\section{Surface-diffusion Rayleigh instability of a metal filament}

A metal filament joins two electrodes through an oxide. Its interface energy can fall if atoms move along the interface and gather into beads, and the necks left between the beads weaken the conducting path. The problems below derive the growth rate of this instability, its fastest wavelength and its time scale, and then apply them to a model of a copper filament in Al$_2$O$_3$.

\paragraph{Premises and conventions.}
The filament is axisymmetric about the $z$ axis, with radius $r(z,t)$. A prime means $\partial/\partial z$, and $w=\sqrt{1+r'^2}$, so that the arc length along the profile obeys $ds=w\,dz$. The interface energy per area, $\gamma$, is uniform and isotropic. Metal moves by diffusion along the interface alone: none enters the oxide, and none moves through the interior of the filament. The oxide follows the moving interface without stress or dissipation. The temperature $T$ is uniform, and no voltage is applied. The curvature $\kappa$ is the sum of the two principal curvatures, counted positive for a sphere of metal. Each metal atom has the volume $\Omega$.

\subsection*{Problem 1: Chemical potential of a curved interface}

Find the chemical potential $\mu$ of a metal atom at the interface, measured from its value at a flat interface, for an arbitrary smooth profile $r(z)$.

\paragraph{Solution.}
The interface area and the metal volume are
\begin{equation}
A=2\pi\int r\,w\,dz,\qquad V=\pi\int r^2\,dz .
\end{equation}
Change the profile by a small $\eta(z)$ that is periodic with the profile or vanishes at the ends. Since $\delta w=r'\eta'/w$, integration by parts gives
\begin{equation}
\delta A=2\pi\int\left[w-\left(\frac{r r'}{w}\right)'\right]\eta\,dz,\qquad
\delta V=2\pi\int r\,\eta\,dz .
\end{equation}
The area gained per volume added at position $z$ is the ratio of the two integrands,
\begin{equation}
\kappa=\frac1r\left[w-\left(\frac{r r'}{w}\right)'\right].
\end{equation}
With $(r'/w)'=r''/w^3$, the derivative in the bracket is $r'^2/w+r r''/w^3$. Because $w-r'^2/w=1/w$,
\begin{equation}
\kappa=\frac{1}{r\,w}-\frac{r''}{w^3}.
\label{eq:kappa}
\end{equation}
The first term is the curvature around the axis, and the second is the curvature of the profile. For a sphere of radius $a$, $r=\sqrt{a^2-z^2}$ gives $\kappa=2/a$, which confirms the sign convention. One added atom brings the volume $\Omega$, hence
\begin{equation}
\mu=\Omega\gamma\kappa .
\label{eq:mu}
\end{equation}

\subsection*{Problem 2: Equation of motion of the profile}

Let $n_s$ be the number of interface atoms per area. In a gradient of $\mu$ they drift with mobility $D_s/(k_BT)$, where $D_s$ is the interface diffusion coefficient averaged over all atoms counted in $n_s$. Both $n_s$ and $D_s$ are uniform. Derive the equation for $r(z,t)$.

\paragraph{Solution.}
The force on an atom along the profile is $-\partial\mu/\partial s=-\mu'/w$. The flux, in atoms per time and per length of circumference, is therefore
\begin{equation}
J=-\frac{D_s n_s}{k_BT}\,\frac{\mu'}{w}
=-\frac{D_s n_s\Omega\gamma}{k_BT}\,\frac{\kappa'}{w}.
\label{eq:flux}
\end{equation}
Through the cross-section at $z$ pass $2\pi rJ$ atoms per time. Conservation of metal volume between neighbouring cross-sections reads
\begin{equation}
\frac{\partial}{\partial t}\left(\pi r^2\right)=-\Omega\,\frac{\partial}{\partial z}\left(2\pi rJ\right).
\label{eq:cons}
\end{equation}
Inserting the flux gives
\begin{equation}
\frac{\partial r}{\partial t}=\frac{B}{r}\,\frac{\partial}{\partial z}\left(\frac{r}{w}\,\frac{\partial\kappa}{\partial z}\right),
\qquad
B=\frac{D_s\gamma n_s\Omega^2}{k_BT}.
\label{eq:motion}
\end{equation}
The coefficient $B$ has the dimension length$^4$/time. A uniform cylinder has $\kappa'=0$ and is a stationary solution. Whether it is stable is decided by its response to a small perturbation.

\subsection*{Problem 3: Growth rate of a sinusoidal perturbation}

A cylinder of radius $r_0$ is perturbed to
\begin{equation}
r(z,t)=r_0+\varepsilon(t)\cos kz,\qquad |\varepsilon|\ll r_0,\quad k|\varepsilon|\ll1 .
\end{equation}
Find $\varepsilon(t)$ to first order in the amplitude.

\paragraph{Solution.}
The slope $r'$ is of first order, so $w=1$ up to terms of second order. In equation~\eqref{eq:kappa} the two terms become
\begin{equation}
\frac1r\simeq\frac1{r_0}-\frac{\varepsilon}{r_0^2}\cos kz,\qquad
-r''=k^2\varepsilon\cos kz ,
\end{equation}
and the curvature is
\begin{equation}
\kappa\simeq\frac1{r_0}+\left(k^2-\frac1{r_0^2}\right)\varepsilon\cos kz .
\label{eq:kaplin}
\end{equation}
The two corrections compete. At a neck, where $\varepsilon\cos kz$ is negative, the smaller radius raises $\mu$ and drives atoms out, while the concave profile lowers $\mu$ and draws atoms in.

Since $\kappa'$ is already of first order, the factors $r$ and $w$ in equation~\eqref{eq:motion} may be replaced by $r_0$ and 1. This leaves $\partial r/\partial t=B\kappa''$, or
\begin{equation}
\frac{d\varepsilon}{dt}=\sigma(k)\,\varepsilon,\qquad
\sigma(k)=\frac{Bk^2\left(1-k^2r_0^2\right)}{r_0^2}.
\label{eq:sigma}
\end{equation}
Hence $\varepsilon(t)=\varepsilon(0)\,e^{\sigma t}$. The perturbation grows for $kr_0<1$, that is, for wavelengths longer than the circumference $2\pi r_0$, and decays for shorter ones.

\subsection*{Problem 4: The same rate from an energy balance}

Calculate the change of interface energy at fixed volume. Equate its rate of decrease to the energy dissipated by diffusion, and recover $\sigma(k)$.

\paragraph{Solution.}
The energy is of second order in $\varepsilon$, so the mean radius $\bar r$ is needed to that order. Averaged over one wavelength, the volume per length is $\pi(\bar r^2+\varepsilon^2/2)$. Setting it equal to $\pi r_0^2$ gives
\begin{equation}
\bar r\simeq r_0-\frac{\varepsilon^2}{4r_0}.
\end{equation}
With $w\simeq1+r'^2/2$ and the average $\langle r'^2\rangle=k^2\varepsilon^2/2$, the area per length is $2\pi\bar r(1+k^2\varepsilon^2/4)$. Relative to the cylinder, the energy per length changes by
\begin{equation}
\Delta E=\frac{\pi\gamma\varepsilon^2}{2r_0}\left(k^2r_0^2-1\right).
\label{eq:energy}
\end{equation}
To second order in $\varepsilon$, the perturbation lowers the energy precisely when $kr_0<1$. This threshold contains neither $D_s$ nor $T$.

For the dissipation, note that the energy changes at the rate $\mu$ times the number of atoms added per time. Using equation~\eqref{eq:cons} and integrating by parts over a wavelength, one finds per length
\begin{equation}
\frac{dE}{dt}=\left\langle 2\pi rJ\mu'\right\rangle\simeq-2\pi r_0B\gamma\left\langle\kappa'^2\right\rangle .
\end{equation}
Equation~\eqref{eq:kaplin} gives $\langle\kappa'^2\rangle=\tfrac12k^2\varepsilon^2(k^2-1/r_0^2)^2$. On the other side, equation~\eqref{eq:energy} with $d\varepsilon/dt=\sigma\varepsilon$ gives $dE/dt=\pi\gamma\varepsilon^2\sigma(k^2r_0^2-1)/r_0$. Equating the two,
\begin{equation}
\frac{\pi\gamma\varepsilon^2\sigma}{r_0}\left(k^2r_0^2-1\right)
=-\frac{\pi B\gamma\varepsilon^2k^2}{r_0^3}\left(k^2r_0^2-1\right)^2 .
\end{equation}
For $kr_0\neq1$ division by the common factors returns equation~\eqref{eq:sigma}. At $kr_0=1$ the linear equation of motion gives $\sigma=0$ directly.

\subsection*{Problem 5: Fastest wavelength and growth time}

Find the wavelength that grows fastest on a long filament, and the time in which its amplitude grows by the factor $e$.

\paragraph{Solution.}
With $x=kr_0$ the growth rate is
\begin{equation}
\sigma=\frac{B}{r_0^4}\,x^2\left(1-x^2\right).
\end{equation}
As a function of $x^2$ this is a downward parabola with zeros at 0 and 1. Its maximum lies midway, at $x^2=1/2$. The fastest wavenumber, wavelength and growth time are
\begin{equation}
k_m=\frac{1}{\sqrt2\,r_0},\qquad
\lambda_m=2\pi\sqrt2\,r_0,\qquad
\tau_m=\frac1{\sigma(k_m)}=\frac{4r_0^4}{B}.
\label{eq:fastest}
\end{equation}

The maximum reflects two opposing trends. By equation~\eqref{eq:energy}, the energy released at given amplitude increases as $k$ decreases towards zero. But long waves require transport over long distances, and the factor $k^2$ in $\sigma$ makes their growth slow.

The wavelength depends on the radius alone. The material parameters and the temperature enter through $B$ and set the time scale. At fixed $B$, doubling the radius of a long filament doubles $\lambda_m$ and multiplies $\tau_m$ by 16.

If two modes start with equal amplitudes, the ratio of the mode $k_m$ to a mode $k$ is $\exp\{[\sigma(k_m)-\sigma(k)]t\}$. It increases with time for every positive $k\neq k_m$, as long as both amplitudes remain in the linear range.

\subsection*{Problem 6: A filament between two electrodes}

A filament of length $L$ joins two flat, parallel electrodes perpendicular to its axis. No metal crosses the electrode faces, and the filament meets them at a contact angle of $90^\circ$. Which axisymmetric perturbations grow?

\paragraph{Solution.}
The contact angle requires $r'=0$ at $z=0$ and $z=L$. The absence of flux requires $\kappa'=0$ there. To first order $\kappa'=-r'/r_0^2-r'''$, so the second condition becomes $r'''=0$. Both are met by
\begin{equation}
\cos k_nz,\qquad k_n=\frac{n\pi}{L},\qquad n=1,2,3,\dots
\end{equation}
The term $n=0$ would change the volume at first order and is excluded by conservation. A smooth perturbation that obeys the end conditions can be continued evenly about both electrodes to a function of period $2L$, so its cosine series contains these modes and no others. Each mode evolves with $\sigma(k_n)$ from equation~\eqref{eq:sigma}, and it grows if
\begin{equation}
n<\frac{L}{\pi r_0}.
\label{eq:modes}
\end{equation}
If $r_0>L/\pi$, no mode satisfies this condition, and every small axisymmetric perturbation decays.

\subsection*{Problem 7: Copper filament in Al$_2$O$_3$}

Model a copper filament of radius 2~nm in an Al$_2$O$_3$ film at 450~K. Take the assumed parameters $D_s=100$~nm$^2$/s, $\gamma=1.5$~J/m$^2$, $n_s=15$~nm$^{-2}$ and $\Omega=0.012$~nm$^3$. Find $\lambda_m$ and $\tau_m$ for a long filament. Then treat a film of thickness $L=10$~nm with the electrode conditions of Problem~6.

\paragraph{Solution.}
The coefficient in equation~\eqref{eq:motion} is
\begin{equation}
B=\frac{D_s\gamma n_s\Omega^2}{k_BT}=52.1\ \mathrm{nm^4/s}.
\end{equation}
Equation~\eqref{eq:fastest} then gives, for a long filament,
\begin{equation}
\lambda_m=17.8\ \mathrm{nm},\qquad
\tau_m=\frac{4r_0^4}{B}=1.23\ \mathrm{s}.
\end{equation}
A tenfold growth of the amplitude, for instance from $r_0/100$ to $r_0/10$, takes $\tau_m\ln10=2.83$~s. The wavelength follows from the radius and the premises of the model, whereas the times also rest on the assumed parameters.

In the film the fastest wavelength exceeds the thickness, so the end conditions matter. Here $L/(\pi r_0)=1.59$, which lies between 1 and 2. By condition~\eqref{eq:modes}, the mode $n=1$ alone grows. It thickens the filament at one electrode and thins it at the other. Its growth time is
\begin{equation}
\tau_1=\frac{r_0^2}{Bk_1^2\left(1-k_1^2r_0^2\right)}=1.28\ \mathrm{s},
\qquad k_1=\frac{\pi}{L},
\end{equation}
and tenfold growth takes 2.96~s.

Two geometric changes remove the instability in this model. At the given radius, the film must be thinner than $\pi r_0=6.28$~nm. At the given thickness, the radius must exceed $L/\pi=3.18$~nm. A change of $D_s$ alters the growth times but leaves both limits unchanged.

The growth rate $\sigma(k)$ has a broad maximum at $k_m$, and the film's mode $k_1$ lies close enough to it to grow almost as fast. The curve is drawn for a radius of 2~nm at 450~K with the assumed parameters above, and $k_1$ is marked for a thickness of 10~nm. A thinner film moves $k_1$ to the right, and the mode no longer grows once $k_1$ reaches $1/r_0$, where the curve crosses zero.

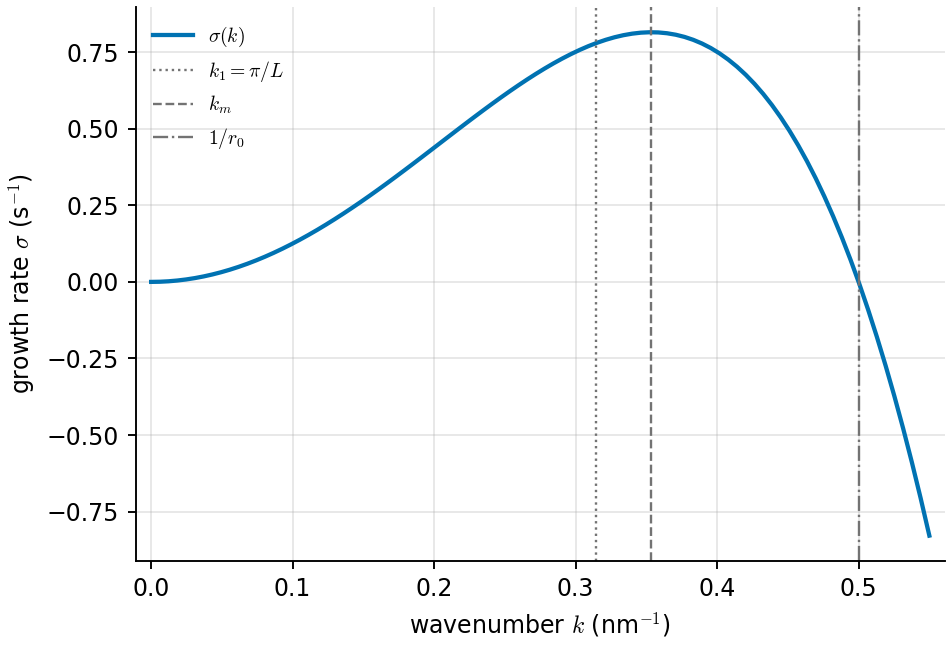

